# Piezoresponse with unequal surface potentials

## Conventions and premises

A conducting tip touches a ferroelectric plate whose back electrode is grounded. The tip voltage is $V=V_{dc}+V_{ac}\cos\omega t$. Displacement and force count as positive along the outward surface normal.

- **Domains.** The index $\sigma=\pm1$ labels the two antiparallel domains. The free surface moves by $s=\sigma d\,V$ with $d>0$, so $\sigma=+1$ is the domain that expands under positive tip voltage.
- **Local force.** The electrostatic force comes from the region under the tip: $F=\tfrac12 C'(V-V_\sigma)^2$. Here $C'=\partial C/\partial z<0$ is constant, and $V_\sigma$ is the surface potential, defined as the tip voltage at which $F$ vanishes.
- **Below contact resonance.** Inertia and damping are left out. The cantilever has stiffness $k$, the contact $k^*$; both are constant and the same on both domains.

The signed response $A_\sigma$ is the coefficient of $\cos\omega t$ in the tip displacement, divided by $V_{ac}$.

## Response of one domain

Force balance on the tip, at displacement $z$:

$$k^*(s-z)+F=kz\quad\Rightarrow\quad z=\frac{k^*s+F}{K},\qquad K=k+k^*.$$

The square in $F$ contributes $C'(V_{dc}-V_\sigma)V_{ac}\cos\omega t$ at the drive frequency. Its other parts are static or lie at $2\omega$. Hence

$$A_\sigma=\sigma d_{\rm eff}+\beta\,(V_{dc}-V_\sigma),\qquad d_{\rm eff}=\frac{k^*}{K}d,\qquad \beta=\frac{C'}{K}<0.$$

The second term is the electrostatic artefact. It vanishes at $V_{dc}=V_\sigma$.

## Where the assumption enters

Take half the difference of the two domain responses:

$$H=\frac{A_+-A_-}{2}=d_{\rm eff}+\frac{\beta}{2}\big[(V_{dc}-V_+)-(V_{dc}-V_-)\big].$$

The bracket vanishes if $V_+=V_-$. This is the assumption examined here: **both domains share one surface potential**. With it, $H=d_{\rm eff}$ at every $V_{dc}$, and one bias nulls the artefact on both domains.

## The correction

Drop the assumption and keep the other premises. Write

$$V_\pm=\bar V\pm\frac{\Delta}{2},\qquad \Delta=V_+-V_-.$$

Then

$$\boxed{H=d_{\rm eff}-\frac{\beta\Delta}{2}},\qquad M=\frac{A_++A_-}{2}=\beta\,(V_{dc}-\bar V).$$

The correction is linear in $\Delta$. There are no higher terms under these premises, because $A_\sigma$ is linear in $V_\sigma$.

Consequences:

1. $V_{dc}$ has dropped out of $H$. No choice of common bias removes the error.
2. At $V_{dc}=\bar V$ the responses are $A_\pm=\pm H$: equal magnitude, opposite sign. This symmetry therefore does not prove that the artefact is nulled. Each domain still carries $\mp\beta\Delta/2$.
3. Since $\beta<0$, a positive $\Delta$ makes $H$ too large and a negative $\Delta$ lowers it.

## Why a bias sweep does not reveal it

Plotted against $V_{dc}$, the two responses are parallel lines:

$$A_\pm=\pm H+\beta\,(V_{dc}-\bar V).$$

They yield three numbers, $\beta$, $\bar V$ and $H$. The model has four unknowns, $\beta$, $\bar V$, $d_{\rm eff}$ and $\Delta$. For any voltage $\epsilon$ the replacement

$$\Delta\to\Delta+\epsilon,\qquad d_{\rm eff}\to d_{\rm eff}+\frac{\beta\epsilon}{2}$$

leaves both lines unchanged.

The zero crossings of the lines are no substitute for $V_\pm$. They lie at

$$V_{dc}^{(\pm)}=V_\pm\mp\frac{d_{\rm eff}}{\beta},$$

where the artefact cancels the piezoresponse instead of vanishing.

## Size in a periodically poled plate

The model plate has antiparallel domains, as in periodically poled lithium niobate. All material, contact and potential values below are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| $d$ | 8 pm/V |
| $k$ | 4 N/m |
| $k^*$ | 500 N/m |
| $C'$ | -1.5 × 10⁻⁹ F/m |
| $\bar V$ | 0.3 V |
| $\Delta$ | 0.2 V |

These give $d_{\rm eff}=$ 7.94 pm/V and $\beta=$ −2.98 pm/V². The correction is

$$H-d_{\rm eff}=-\frac{\beta\Delta}{2},$$

which equals 0.298 pm/V, or 3.75 % of $d_{\rm eff}$. The half difference reads $H=$ 8.23 pm/V.

**Check at one bias.** At $V_{dc}=$ 1 V the responses are $A_+=$ 6.15 pm/V and $A_-=$ −10.3 pm/V. Half their difference is again 8.23 pm/V.

**Zero crossings.** The total response vanishes at 3.07 V on the $+$ domain and at −2.47 V on the $-$ domain. The artefact vanishes at $V_+=$ 0.400 V and $V_-=$ 0.200 V.

Both responses fall along parallel lines as $V_{dc}$ rises, and each crosses zero far from the surface potentials $V_\pm$, which are marked by vertical lines. The plot shows $A_+$ and $A_-$ against $V_{dc}$ with the tabulated parameters held fixed, including $\Delta=$ 0.2 V.

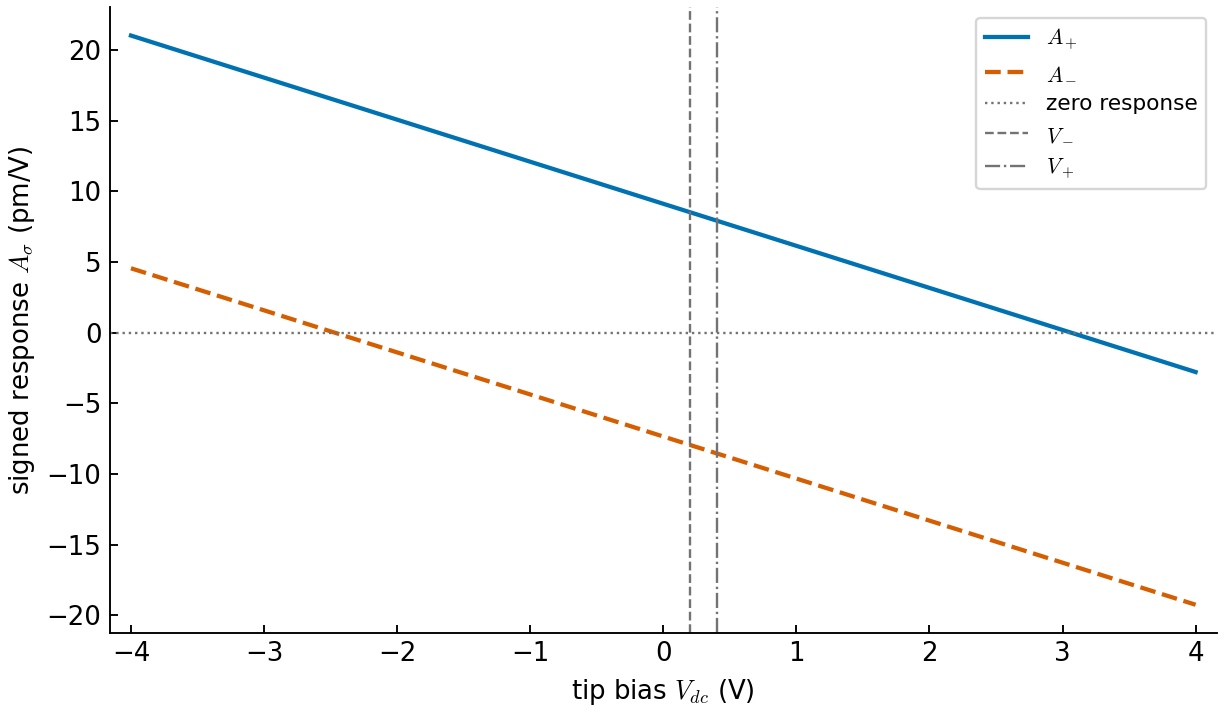

Other assumed potential differences, with the remaining parameters kept:

| $\Delta$ (V) | $H-d_{\rm eff}$ (pm/V) | Relative to $d_{\rm eff}$ (%) |
|---|---|---|
| -0.20 | −0.298 | −3.75 |
| 0.05 | 0.0744 | 0.938 |
| 0.50 | 0.744 | 9.38 |

For a relative error below $\eta$ the potentials must satisfy

$$|\Delta|<\frac{2\eta\,d_{\rm eff}}{|\beta|}.$$

With $\eta=$ 1 % the bound is 53.3 mV.

## Removing the correction

**Known potentials.** If $V_+$ and $V_-$ are known separately, null each domain at its own bias:

$$d_{\rm eff}=\tfrac12\big[A_+(V_{dc}=V_+)-A_-(V_{dc}=V_-)\big].$$

Equivalently, take $\beta$ from the slope of either line and use $d_{\rm eff}=H+\beta\Delta/2$.

**Unknown potentials.** Measure in two contact states that differ in $C'$ but share $d$, $k$, $k^*$ and $\Delta$. The slopes are $\beta_1\neq\beta_2$, the half differences $H_1$ and $H_2$. Two linear equations $H_i=d_{\rm eff}-\beta_i\Delta/2$ give

$$d_{\rm eff}=\frac{\beta_2H_1-\beta_1H_2}{\beta_2-\beta_1},\qquad \Delta=\frac{2(H_2-H_1)}{\beta_1-\beta_2}.$$

This extrapolates $H$ linearly to $\beta=0$.

Let the first state be the one above and give the second an assumed $C'=$ -0.6 × 10⁻⁹ F/m. Then $\beta_2=$ −1.19 pm/V² and $H_2=$ 8.06 pm/V. The formula returns $d_{\rm eff}=$ 7.94 pm/V.

The extrapolation amplifies reading errors. If each $H_i$ is uncertain by at most $\delta H$ and the slopes are exact, the largest error of $d_{\rm eff}$ is

$$\frac{|\beta_1|+|\beta_2|}{|\beta_2-\beta_1|}\,\delta H,$$

here 2.33 times $\delta H$. A larger separation of the slopes at fixed $\beta_1$, obtained by moving $\beta_2$ towards zero, lowers this factor towards 1.